# Slack in the residual bound: a quench with and without a transverse field

In time-dependent variational Monte Carlo, the residual $r$ is the part of the state's velocity that disagrees with the Schrödinger equation. Its time integral $B$ bounds the Fubini-Study distance $d$ between the variational and exact states, $d\le B$, if both start together. How much of $B$ is slack? The pure Ising quench gives a scale against which to judge the quench in a transverse field.

Both cases use a periodic ring of eight spins with coupling $J$ and field $h$, initially polarized along $x$, and a Jastrow state with four complex pair parameters. All configurations are summed, so there is no sampling noise.

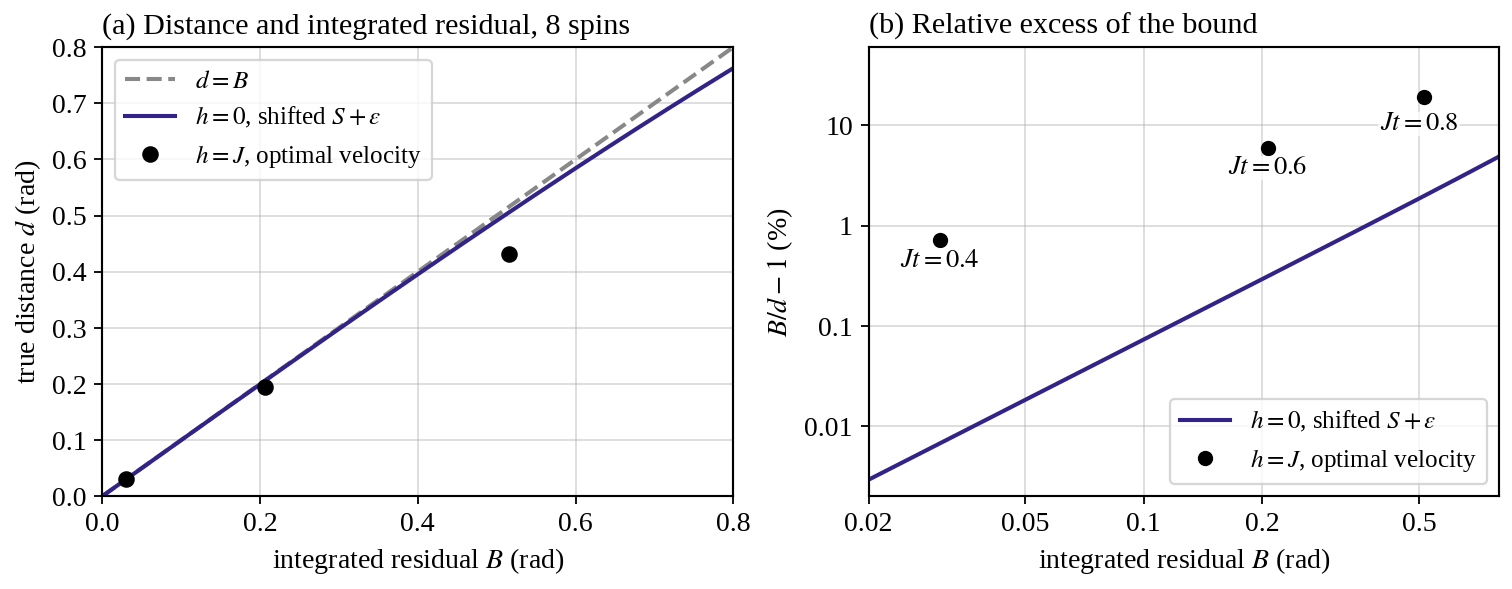

**The reference: $h=0$**

Without a field, the Jastrow state follows the exact motion and $r=0$. An error appears only when the covariance matrix $S$ in the equation of motion is regularized to $S+\epsilon$, with $\epsilon>0$. The Ising phases then accumulate too slowly, and the state lags along a known path. The shift sets how fast the lag grows, but drops out of the relation between $d$ and $B$:

$$\cos d=\cos^8\frac{B}{\sqrt8}+\sin^8\frac{B}{\sqrt8},\qquad \frac{B}{d}-1\approx\frac{7}{96}B^2 .$$

The quadratic term is the difference between arc and chord. Seen from the exact state, the error path has constant curvature, whereas the dashed line in panel (a) would require a geodesic. For a ring of $N>4$ spins the coefficient becomes $(1-1/N)/12$, so at fixed small $B$ a longer chain would raise the relative slack by at most a factor $8/7$.

**What carries over to $h=J$**

The inequality does: every black dot in panel (a) lies on or below the dashed line within the drawing's resolution. So does the tightening towards small $B$. The origin of the residual is different, though. Here the velocity is optimal, and the error comes from four-spin and higher products in the local energy, which pair parameters cannot represent.

**What changes**

The size of the slack changes first. In panel (b), follow the 1% gridline to the solid line and read off $B$ there. The dot at $Jt=0.4$ has nearly reached the same gridline with an integrated residual about twelve times smaller.

The scaling changes too. Compare the vertical gap between dot and line at $Jt=0.4$ with the gap at $Jt=0.8$: counted in decades, it halves. A path of constant curvature would give dots parallel to the line at small $B$, whatever that curvature was. These three rise more slowly, roughly as $B^{1.2}$ between the outer two, so the $h=0$ law cannot be transferred by adjusting its prefactor.

A residual whose direction changes with time offers a consistent reading. Curvature counts turning per unit path length, so a given turning rate costs more while $r$ is small, and $r$ grows from $0.41J$ at $Jt=0.4$ to $1.56J$ at $Jt=0.8$. The pair $(B,d)$ does not reveal whether the later residuals point sideways or partly undo earlier errors.

**The scale in practice**

At the last dot in panel (a), the vertical distance to the dashed line is about $0.08$ rad. The solid line at the same $B$ falls short by only about $0.01$ rad. The curvature of the pure Ising path would therefore account for roughly one eighth of the slack.

For small distances the infidelity is $\sin^2d\approx d^2$, which doubles a small relative excess:

- **Regularization error at $h=0$:** for $B$ up to $0.2$ rad, the bound overstates the infidelity by less than 1%. The integrated residual is effectively the distance itself.
- **Ansatz error at $h=J$, $Jt=0.4$:** the overstatement is about 1.5%, still negligible for most uses.
- **Ansatz error at $h=J$, $Jt=0.8$:** the bound allows an infidelity of $0.243$, against an actual $0.175$. The overstatement is now 38%, and $B$ serves as a ceiling rather than an estimate.